\section*{Dislocation multiplication budget of a spike anneal}

In the model used here, a wafer under stress that contains mobile dislocations multiplies them during a spike anneal. This guide derives by how much, for a triangular temperature spike. The budget variable is
\begin{equation}
L=\ln\frac{N_1}{N_0},
\end{equation}
where $N_0$ and $N_1$ are the mobile dislocation densities before and after the spike. At each stop, cover the lines below it and write down your own prediction first.

\subsection*{1. Premises and conventions}

Consider one point of the wafer, with local absolute temperature $T(t)$. The symbol $k$ is the Boltzmann constant, and $\tau>0$ is the magnitude of the resolved shear stress on the active slip system. The premises are these.

\begin{enumerate}
\item Dislocations glide at the speed
\begin{equation}
v=B\,\tau^{m}\,e^{-U/kT},
\end{equation}
with constant $B>0$, $m>0$ and activation energy $U>0$.
\item Multiplication is proportional to the density, the speed and the stress:
\begin{equation}
\frac{dN}{dt}=K\,N\,v\,\tau ,
\end{equation}
with constant $K>0$. Annihilation and pinning are left out.
\item The back stress of the dislocations is set to zero, so that the full $\tau$ drives them, and $\tau$ is constant during the spike.
\item The temperature rises linearly from $T_a$ to the peak $T_p$ at the rate $b_u>0$, and falls linearly back to $T_a$ at the rate $b_d>0$. Here $0<T_a<T_p$, and both rates are positive numbers.
\end{enumerate}

With the peak at $t=0$, the fourth premise reads
\begin{equation}
T(t)=
\begin{cases}
T_p+b_u t, & -(T_p-T_a)/b_u\le t\le 0,\\
T_p-b_d t, & 0\le t\le (T_p-T_a)/b_d .
\end{cases}
\end{equation}

\textbf{Stop and predict.} Put the speed into the multiplication law. Which power of the stress appears?

\textbf{Answer.} One factor $\tau$ comes from the multiplication law and $m$ factors come from the speed, so
\begin{equation}
\frac{dN}{dt}=G\,N\,e^{-U/kT(t)},\qquad G=K B\,\tau^{m+1}.
\end{equation}
The exponential is a pure number, so $G$ has the unit of an inverse time.

\subsection*{2. From the rate equation to an integral}

\textbf{Stop and predict.} The rate is proportional to $N$. Will the ratio $N_1/N_0$ depend on $N_0$?

\textbf{Answer.} Divide by $N$, which is positive for a positive starting density:
\begin{equation}
\frac{d\ln N}{dt}=G\,e^{-U/kT(t)} .
\end{equation}
The right side does not contain $N$. Because $\tau$ is constant, $G$ comes out of the time integral:
\begin{equation}
L=G\int_{\rm spike}e^{-U/kT(t)}\,dt .
\end{equation}
The ratio is therefore independent of $N_0$.

This is what makes $L$ a budget. If several spikes follow one another, and the density does not change between them, the density ratios multiply and the values of $L$ add.

\subsection*{3. From time to temperature}

\textbf{Stop and predict.} On each leg, temperature can replace time as the integration variable. On the cooling leg $dT$ is negative. Does cooling subtract from the budget?

\textbf{Answer.} On the heating leg $dt=dT/b_u$, which gives
\begin{equation}
\int_{\rm heating}e^{-U/kT}\,dt=\frac1{b_u}\int_{T_a}^{T_p}e^{-U/kT}\,dT .
\end{equation}
On the cooling leg $dt=-dT/b_d$, and the limits run from $T_p$ down to $T_a$. Exchanging the limits removes the minus sign:
\begin{equation}
\int_{\rm cooling}e^{-U/kT}\,dt
=-\frac1{b_d}\int_{T_p}^{T_a}e^{-U/kT}\,dT
=\frac1{b_d}\int_{T_a}^{T_p}e^{-U/kT}\,dT .
\end{equation}
Both legs add to the budget, and they share one temperature integral:
\begin{equation}
L=G\left(\frac1{b_u}+\frac1{b_d}\right)J,\qquad
J=\int_{T_a}^{T_p}e^{-U/kT}\,dT .
\end{equation}

The share of the cooling leg follows at once, since $J$ cancels:
\begin{equation}
\frac{L_{\rm cooling}}{L}=\frac{1/b_d}{1/b_u+1/b_d}=\frac{b_u}{b_u+b_d}.
\end{equation}
The slower leg contributes more, because it spends more time in each temperature interval.

\subsection*{4. The temperature integral between two bounds}

We look for a function whose derivative is nearly $e^{-U/kT}$. The chain rule gives
\begin{equation}
\frac{d}{dT}e^{-U/kT}=\frac{U}{kT^2}\,e^{-U/kT}.
\end{equation}

\textbf{Stop and predict.} Which prefactor would cancel $U/(kT^2)$, and what extra term does it bring in?

\textbf{Answer.} Take
\begin{equation}
F(T)=\frac{kT^2}{U}\,e^{-U/kT}.
\end{equation}
The product rule yields
\begin{equation}
F'(T)=e^{-U/kT}+\frac{2kT}{U}\,e^{-U/kT}.
\end{equation}
The first term is the integrand of $J$. The second comes from differentiating $T^2$. Integrate from $T_a$ to $T_p$:
\begin{equation}
F(T_p)-F(T_a)=J+\frac{2k}{U}\int_{T_a}^{T_p}T\,e^{-U/kT}\,dT .
\end{equation}

\textbf{Stop and predict.} The last integral need not be solved. Can you enclose it between zero and a multiple of $J$?

\textbf{Answer.} Its integrand is positive, and $T<T_p$ below the peak. Hence
\begin{equation}
0<\frac{2k}{U}\int_{T_a}^{T_p}T\,e^{-U/kT}\,dT<2\varepsilon J,
\qquad \varepsilon=\frac{kT_p}{U}.
\end{equation}
Insert this into the previous equation:
\begin{equation}
J<F(T_p)-F(T_a)<(1+2\varepsilon)J .
\end{equation}
Now measure the lower end of the spike against its peak by the ratio
\begin{equation}
r=\frac{F(T_a)}{F(T_p)}
=\left(\frac{T_a}{T_p}\right)^2
\exp\left[-\frac1\varepsilon\left(\frac{T_p}{T_a}-1\right)\right].
\end{equation}
Solving the inequalities for $J$ gives
\begin{equation}
\frac{1-r}{1+2\varepsilon}<\frac{J}{F(T_p)}<1-r .
\end{equation}

\textbf{Stop and predict.} Let $kT_p$ become much less than $U$, with $T_a/T_p$ fixed below one. Where do the two bounds go?

\textbf{Answer.} The bracket $T_p/T_a-1$ is positive, so the exponent of $r$ tends to minus infinity and $r\to0$. Also $1+2\varepsilon\to1$. Both bounds tend to one, and $J/F(T_p)$ between them does the same:
\begin{equation}
J\simeq F(T_p)=\frac{kT_p^2}{U}\,e^{-U/kT_p}\qquad (kT_p\ll U).
\end{equation}
The sign $\simeq$ means that the ratio of the two sides tends to one in this limit.

\subsection*{5. The result}

Write $L_*$ for the value of $L$ obtained with the limiting form of $J$. Then
\begin{equation}
\boxed{\;
L_*=K B\,\tau^{m+1}\,e^{-U/kT_p}\,
\frac{kT_p^2}{U}\left(\frac1{b_u}+\frac1{b_d}\right)
\;}
\end{equation}
and $N_1/N_0\simeq e^{L_*}$ when $L_*$ is held fixed in the limit.

The bounds of Section 4 carry over, since $L$ and $J$ differ by a constant factor:
\begin{equation}
\frac{1-r}{1+2\varepsilon}\,L_*<L<(1-r)\,L_* .
\end{equation}
The right-hand inequality shows that $L_*$ lies above $L$ for every positive $\varepsilon$. A plan that keeps $L_*$ within an allowance also keeps the model's $L$ within it.

\subsection*{6. Reading the result}

\textbf{Stop and predict.} Suppose the wafer were held at $T_p$ under the same stress instead. How long a hold costs as much as the spike?

\textbf{Answer.} During a hold at the peak, $\ln N$ grows at the constant rate
\begin{equation}
g_p=K B\,\tau^{m+1}e^{-U/kT_p}.
\end{equation}
The boxed result is the product of this rate and a time:
\begin{equation}
L_*=g_p\,t_*,\qquad
t_*=\Delta T\left(\frac1{b_u}+\frac1{b_d}\right),\qquad
\Delta T=\frac{kT_p^2}{U}.
\end{equation}
So $t_*$ is the equivalent hold time. A flat top of duration $t_s$ inserted at the peak adds $g_p t_s$ to the budget.

The temperature width $\Delta T$ has a direct meaning. For $T\le T_p$,
\begin{equation}
\frac1T-\frac1{T_p}=\frac{T_p-T}{T\,T_p}\ge\frac{T_p-T}{T_p^2},
\end{equation}
and multiplication by $-U/k$ reverses the inequality. Exponentiation then gives
\begin{equation}
e^{-U/kT}\le e^{-U/kT_p}\,e^{-(T_p-T)/\Delta T}.
\end{equation}
The right side drops by a factor $e$ for each $\Delta T$ below the peak. Its integral up to $T_p$, with the lower limit formally extended to $-\infty$, is $\Delta T\,e^{-U/kT_p}=F(T_p)$. This second route confirms that $F(T_p)$ exceeds $J$.

\textbf{Stop and predict.} Which costs more: a one percent increase of the stress, or a one percent increase of the absolute peak temperature?

\textbf{Answer.} Take the logarithm of the boxed result and differentiate, with the other parameters fixed:
\begin{equation}
\frac{\partial\ln L_*}{\partial\ln\tau}=m+1,\qquad
\frac{\partial\ln L_*}{\partial\ln T_p}=2+\frac{U}{kT_p}.
\end{equation}
To first order, the peak temperature costs more whenever $U/kT_p>m-1$.

Finally, turn the budget around. If $L_{\rm al}$ is the allowed value, setting $L_*=L_{\rm al}$ and solving for the stress gives
\begin{equation}
\tau_{\rm al}=\left[\frac{L_{\rm al}}{K B\,e^{-U/kT_p}\,t_*}\right]^{1/(m+1)}.
\end{equation}
Because $L<L_*$, the model's $L$ at this stress is below the allowance.

\subsection*{7. Numerical illustration}

A float-zone silicon wafer peaks at 950 $^\circ$C, which is $T_p=1223.15$ K, with the zero of the Celsius scale at 273.15 K. It is heated at $b_u=200$ K/s and cooled at $b_d=60$ K/s. The remaining parameters are assumed, so the results belong to this model wafer:

\begin{itemize}
\item an assumed lower temperature of 600 $^\circ$C for both legs;
\item an assumed activation energy $U=2.2$ eV;
\item an assumed stress exponent $m=1$;
\item an assumed speed factor $B=1$ mm/(s\,Pa);
\item an assumed multiplication constant $K=0.3$ mm/N;
\item an assumed resolved shear stress $\tau=30$ MPa.
\end{itemize}

\textbf{Stop and predict.} Before any exponential is evaluated, which leg takes the larger part of the budget?

\textbf{Answer.} Cooling is slower. Its share is $b_u/(b_u+b_d)$, or 76.9 percent.

First check the premise $kT_p\ll U$. Here $U/kT_p=20.9$ and $\varepsilon=0.0479$. The end ratio $r$ is 0.012 percent.

Next find the width and the equivalent hold time:
\begin{equation}
\Delta T=58.6\ \mathrm{K},\qquad
t_*=1.27\ \mathrm{s}.
\end{equation}
At the peak the glide speed is 25.8 $\mu$m/s, and the growth rate of $\ln N$ is $g_p=K\tau v=0.233\ \mathrm{s}^{-1}$. The budget and the density ratio are therefore
\begin{equation}
L_*=g_p t_*=0.295,\qquad e^{L_*}=1.34 .
\end{equation}

Numerical integration of the same spike, without the limiting form of $J$, gives $L=0.270$ and $N_1/N_0=1.31$. The closed formula thus exceeds the integrated $L$ by 9.2 percent. The bounds of Section 5 permit an excess of at most 9.6 percent.

Now allow the density to double, so that $L_{\rm al}=\ln2$. For this spike the stress limit is
\begin{equation}
\tau_{\rm al}=\sqrt{\frac{\ln 2}{K B\,e^{-U/kT_p}\,t_*}}
=46.0\ \mathrm{MPa}.
\end{equation}
The assumed stress lies below this limit, so the spike stays within the doubling budget of the model.

The check against the allowance $L_{\rm al}=\ln2$ is repeated here for other peak temperatures, with the closed formula $L_*$ and the numerically integrated $L$ plotted side by side. The stress stays at 30 MPa, the heating and cooling rates at 200 K/s and 60 K/s, and the lower temperature at 600 $^\circ$C, with $U$, $m$, $B$ and $K$ as listed above. Both curves rise steeply with the peak temperature, and $L_*$, which lies above $L$ throughout, reaches the allowance at a slightly lower peak temperature.

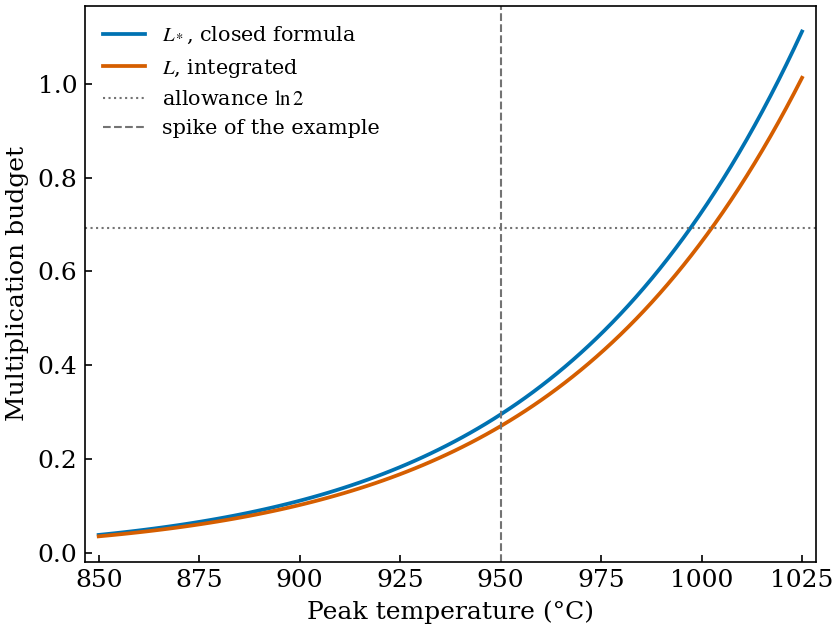

